APPENDIX. CONVERSION IN A HOT-WALL LPCVD TUBE WITH AXIAL DISPERSION

Premises and notation

A tube of inner radius Rt holds a coaxial stack of wafers of radius Rw, spaced a distance δ apart, over a length L. Wafer thickness is set to zero. Gas flows along z through the annulus between stack and wall, whose area is A = π(Rt² − Rw²), and is at rest between the wafers. Temperature and pressure are uniform and the state is steady.

Germane is dilute in hydrogen, so the gas speed u is taken as constant. The velocity profile in the annulus is flat, and the germane concentration c (moles per volume) is uniform over each annular cross-section. With a flat profile, the axial dispersion coefficient Dax equals the molecular diffusivity D of germane in the mixture. Germane is lost at surfaces alone, with a molar flux ks·c into wafers and wall alike, where ks is a velocity.

The dimensionless groups are

Pe = uL/Dax,  Da = kL/u,  a = √(1 + 4Da/Pe),

where k is the first-order rate constant per volume of annulus, found in Problem 1. All three of u, k and Dax are positive. The exit fraction f is the outlet concentration divided by the feed concentration c₀, and the conversion is X = 1 − f.

PROBLEM 1. From surface reaction to a volume rate constant

The concentration between two wafers is uniform across the gap and equals the annulus value c at the rim. Find the loss in one gap, and from it k.

Solution. Let C(r) be the concentration in the gap. Diffusion through the cylinder of area 2πrδ supplies a ring of width dr, and the two wafer faces consume 2ks·C·2πr dr. The balance is

D δ d/dr(r dC/dr) = 2 ks r C.

With s = r/Rw and φ² = 2 ks Rw²/(D δ) this becomes

(1/s) d/ds(s dC/ds) = φ² C.

The solution that is finite on the axis and equals c at s = 1 is C = c I₀(φs)/I₀(φ), where I₀ and I₁ are modified Bessel functions. The average of C/c over the wafer is

η = 2 ∫₀¹ s I₀(φs)/I₀(φ) ds = 2 I₁(φ)/[φ I₀(φ)].

One gap therefore consumes 2πRw² ks η c. There are 1/δ gaps per unit length, and the sink they form is spread evenly along z. Adding the wall, of area 2πRt per unit length, and dividing by A gives

k = (2π ks/A)(Rt + η Rw²/δ).

Both φ and η are independent of c, so the loss stays first order.

PROBLEM 2. Balance and closed boundaries

Write the axial balance and its boundary conditions in dimensionless form. "Closed" means that there is no dispersion upstream of z = 0 or downstream of z = L.

Solution. The axial flux inside the zone is N = uc − Dax dc/dz. A slice of annulus obeys dN/dz = −kc, hence

Dax d²c/dz² − u dc/dz − kc = 0.

At the inlet the feed arrives by convection alone. Continuity of flux gives

u c₀ = u c(0) − Dax c′(0),

where c(0) is the value just inside the zone. At the outlet the stream leaves by convection alone, with the concentration c(L) reached at the end of the zone. Continuity of flux then reads u c(L) − Dax c′(L) = u c(L), so c′(L) = 0.

With ξ = z/L and y = c/c₀, and primes now denoting d/dξ,

y″/Pe − y′ − Da y = 0,
y(0) − y′(0)/Pe = 1,
y′(1) = 0.

The exit fraction is f = y(1).

PROBLEM 3. The concentration profile

Solve the boundary-value problem, and show that y is positive and falls along the tube.

Solution. A trial function exp(mξ) requires m² − Pe m − Pe Da = 0, so m = Pe(1 ± a)/2. The combination

y = B exp(Pe ξ/2) {(1 + a) exp[aPe(1 − ξ)/2] − (1 − a) exp[−aPe(1 − ξ)/2]}

contains both exponentials. Its derivative is

y′ = B (Pe/2)(1 − a²) exp(Pe ξ/2) {exp[aPe(1 − ξ)/2] − exp[−aPe(1 − ξ)/2]},

which vanishes at ξ = 1, as the outlet condition demands. At the inlet,

y(0) − y′(0)/Pe = (B/2)[(1 + a)² exp(aPe/2) − (1 − a)² exp(−aPe/2)].

Setting this equal to 1 gives B = 2/Δ, with

Δ = (1 + a)² exp(aPe/2) − (1 − a)² exp(−aPe/2).

Because a > 1, the first term of Δ exceeds the second, so Δ and B are positive. The factor −(1 − a) is positive too, so both terms in the braces of y are positive and y > 0. Inserting 1 − a² = −4Da/Pe into the derivative gives

y′ = −(8Da/Δ) exp(Pe ξ/2) sinh[aPe(1 − ξ)/2].

This is negative for ξ < 1, so y falls all the way to the outlet. At the inlet it makes y(0) = 1 + y′(0)/Pe smaller than 1: the concentration steps down on entry although the flux is continuous.

PROBLEM 4. The exit fraction

Obtain f, and rewrite it in a form suited to small Pe.

Solution. At ξ = 1 the braces in y reduce to (1 + a) − (1 − a) = 2a. With B = 2/Δ,

f = 4a exp(Pe/2) / [(1 + a)² exp(aPe/2) − (1 − a)² exp(−aPe/2)].

For the second form let q = aPe/2 = √(Pe²/4 + Da Pe). Expanding the squares gives

Δ = 4a cosh q + 2(1 + a²) sinh q.

Division by 4a leaves the coefficient (1 + a²)/(2a) in front of sinh q. Since 1 + a² = 2 + 4Da/Pe and a = 2q/Pe, this coefficient equals (Pe/2 + Da)/q. Therefore

f = exp(Pe/2) / [cosh q + (Pe/2 + Da)(sinh q)/q].

PROBLEM 5. Bounds that hold at every Pe

Show that exp(−Da) < f < 1/(1 + Da) for all positive Pe and Da.

Solution. Define the dimensionless flux w = y − y′/Pe. The differential equation becomes w′ = −Da y, and the boundary conditions become w(0) = 1 and w(1) = y(1) = f.

Upper bound. Integration of w′ over the tube gives

1 − f = Da ∫₀¹ y dξ.

By Problem 3, y exceeds its outlet value f at every ξ < 1. The integral is therefore larger than f, so 1 − f > Da f, which is f < 1/(1 + Da).

Lower bound. Since y′ < 0 for ξ < 1, w > y there. Then

d/dξ[w exp(Da ξ)] = Da (w − y) exp(Da ξ) > 0.

The bracket thus grows from 1 at the inlet to f exp(Da) at the outlet, so f > exp(−Da).

At equal Da, dispersion therefore leaves more germane unreacted than plug flow does, and less than a perfectly stirred vessel does. The integral relation also shows that X/Da is the mean of c/c₀ over the zone.

PROBLEM 6. The two limits and their first corrections

Find f to first order in 1/Pe for large Pe, and to first order in Pe for small Pe, with Da held fixed.

Solution. For large Pe, write the result of Problem 4 as

f = [4a/(1 + a)²] exp[−(a − 1)Pe/2] / {1 − [(a − 1)/(a + 1)]² exp(−aPe)}.

The square root expands as a − 1 = 2Da/Pe − 2Da²/Pe² + O(Pe⁻³), so the exponent is −Da + Da²/Pe + O(Pe⁻²). The prefactor is 4a/(1 + a)² = 1 − [(a − 1)/(a + 1)]² = 1 + O(Pe⁻²), and the term in exp(−aPe) is smaller than any power of 1/Pe. Hence

f = exp(−Da) [1 + Da²/Pe + O(Pe⁻²)].

For small Pe, use the form with q. Here q² = Da Pe + Pe²/4, so

cosh q = 1 + Da Pe/2 + O(Pe²),
(sinh q)/q = 1 + Da Pe/6 + O(Pe²).

The denominator becomes (1 + Da) + Pe[(1 + Da)/2 + Da²/6] + O(Pe²). Dividing exp(Pe/2) = 1 + Pe/2 + O(Pe²) by it cancels the terms Pe/2 and leaves

f = [1/(1 + Da)] {1 − Da² Pe/[6(1 + Da)] + O(Pe²)}.

The leading terms are the plug-flow value exp(−Da) and the stirred-vessel value 1/(1 + Da). The corrections point inward from both, in accord with Problem 5.

PROBLEM 7. What the carrier flow changes

The total molar flow is n and the mole fraction of germane in the feed is x₀. Temperature, geometry, x₀ and ks are fixed. Find how Pe, Da and the germane consumption depend on n, and how Pe depends on the pressure p.

Solution. For an ideal gas with gas constant Rg,

u = n Rg T/(pA),  Pe = n Rg T L/(A p Dax).

Chapman–Enskog theory of dilute gases makes D inversely proportional to p at fixed temperature and composition. The product p Dax is then constant, so Pe is proportional to n and independent of p.

At fixed pressure k is fixed too, so Da is proportional to 1/n. The ratio 4Da/Pe, which sets a, then falls as 1/n². The relative excess over plug flow from Problem 6 is Da²/Pe = k² L Dax/u³, which falls as 1/n³.

Germane is consumed at the molar rate n x₀ X. By Problem 5,

Da/(1 + Da) < X < 1 − exp(−Da) < Da.

The consumption therefore stays below n x₀ Da = x₀ k L p A/(Rg T), a ceiling that does not contain n. The ratio of consumption to ceiling is X/Da. It lies between 1/(1 + Da) and 1, so it tends to 1 as n grows and Da goes to zero. A high carrier flow lowers the conversion toward zero while the consumption approaches its ceiling.

PROBLEM 8. Germane in hydrogen at 5 Torr

A model tube runs at 650 K and 5 Torr with a total flow of 0.0075 mol/s, of which 1 percent is germane. The dimensions are Rt = 15 cm, Rw = 10 cm, δ = 1 cm and L = 100 cm. The assumed diffusivity of germane at these conditions is 300 cm²/s, and the assumed surface rate constant is ks = 0.5 cm/s. Find the conversion and the evenness of growth along the load, and compare them with those at one tenth of the flow. Check the premise of constant gas speed.

Solution.

Step 1: rate constant. The gap parameter is φ = 0.577, so η = 0.961. Problem 1 then gives k = 0.888 s⁻¹.

Step 2: dimensionless groups. The annulus area is 393 cm² and the gas speed is u = 1.55 m/s. Hence Pe = 51.6, Da = 0.574 and a = 1.022.

Step 3: exit fraction. The formula of Problem 4 gives f = 0.5669, a conversion of 43.3 percent. The bounds are exp(−Da) = 0.5634 and 1/(1 + Da) = 0.6354. The first-order form exp(−Da)(1 + Da²/Pe) gives 0.5670.

Step 4: evenness. The growth rate on a wafer is proportional to the local c, because η is the same in every gap. The ratio of growth at the outlet end to growth at the inlet end is f/y(0), with y(0) from Problem 3.

Step 5: lower flow. At one tenth of the flow, with the same pressure, temperature and feed composition, Da is ten times larger and Pe ten times smaller. The same formulas give the second column.

Quantity | full flow | one tenth of the flow
Pe | 51.6 | 5.16
Da | 0.574 | 5.74
exp(−Da) | 0.563 | 0.00322
f | 0.567 | 0.0269
1/(1 + Da) | 0.635 | 0.148
conversion X | 0.433 | 0.973
growth ratio, outlet to inlet | 0.573 | 0.0448
mean c/c₀ = X/Da | 0.755 | 0.170

At the full flow, f exceeds its plug-flow value by a factor of 1.006. At one tenth of the flow the factor is 8.34, so there the plug-flow formula would understate the unreacted germane by that factor.

The full flow converts a smaller share of its germane, yet it consumes 4.45 times as many moles per second as the lower flow, and its growth ratio is closer to 1. The mean growth rate over the load, relative to growth at the feed concentration, is X/Da.

The total flow n is varied in the plot, with the pressure held at 5 Torr, the temperature at 650 K, and the feed composition, dimensions, diffusivity and ks as given above. The curves show the conversion X, the ratio X/Da of consumption to its ceiling, and the growth ratio from outlet to inlet; the vertical lines mark the two flows of the table. As n rises, the conversion falls toward zero, while the other two ratios climb toward 1.

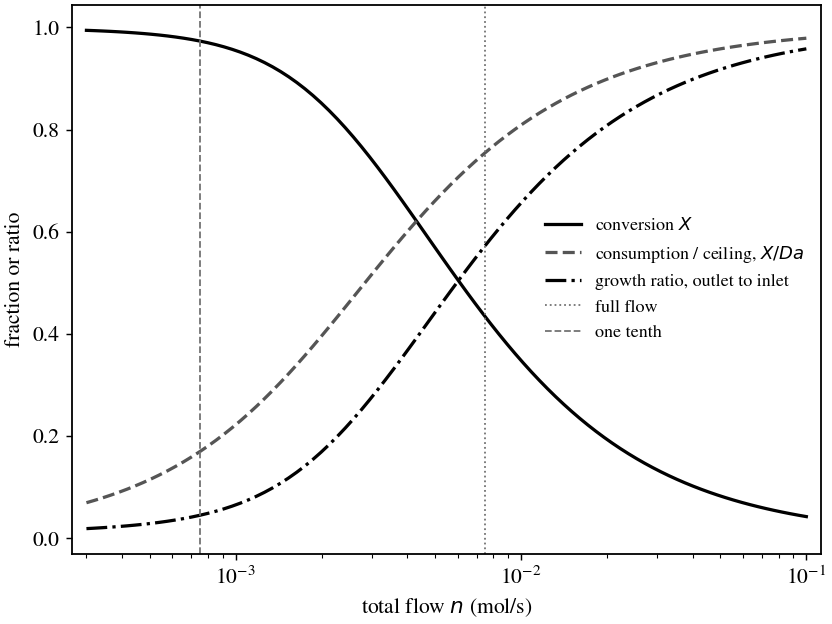

Step 6: constant speed. The overall reaction GeH₄ → Ge + 2 H₂ replaces one gas molecule by two. The total molar flow therefore rises from n to n(1 + x₀X) along the tube. At fixed temperature and pressure the gas speed rises by the same fraction, which is 0.43 percent at the full flow and 0.97 percent at one tenth of it. The model sets this rise to zero.

These values belong to the model tube with its assumed diffusivity and surface rate constant. They rest on first-order surface loss, a flat velocity profile, uniform temperature and pressure, and closed boundaries at both ends.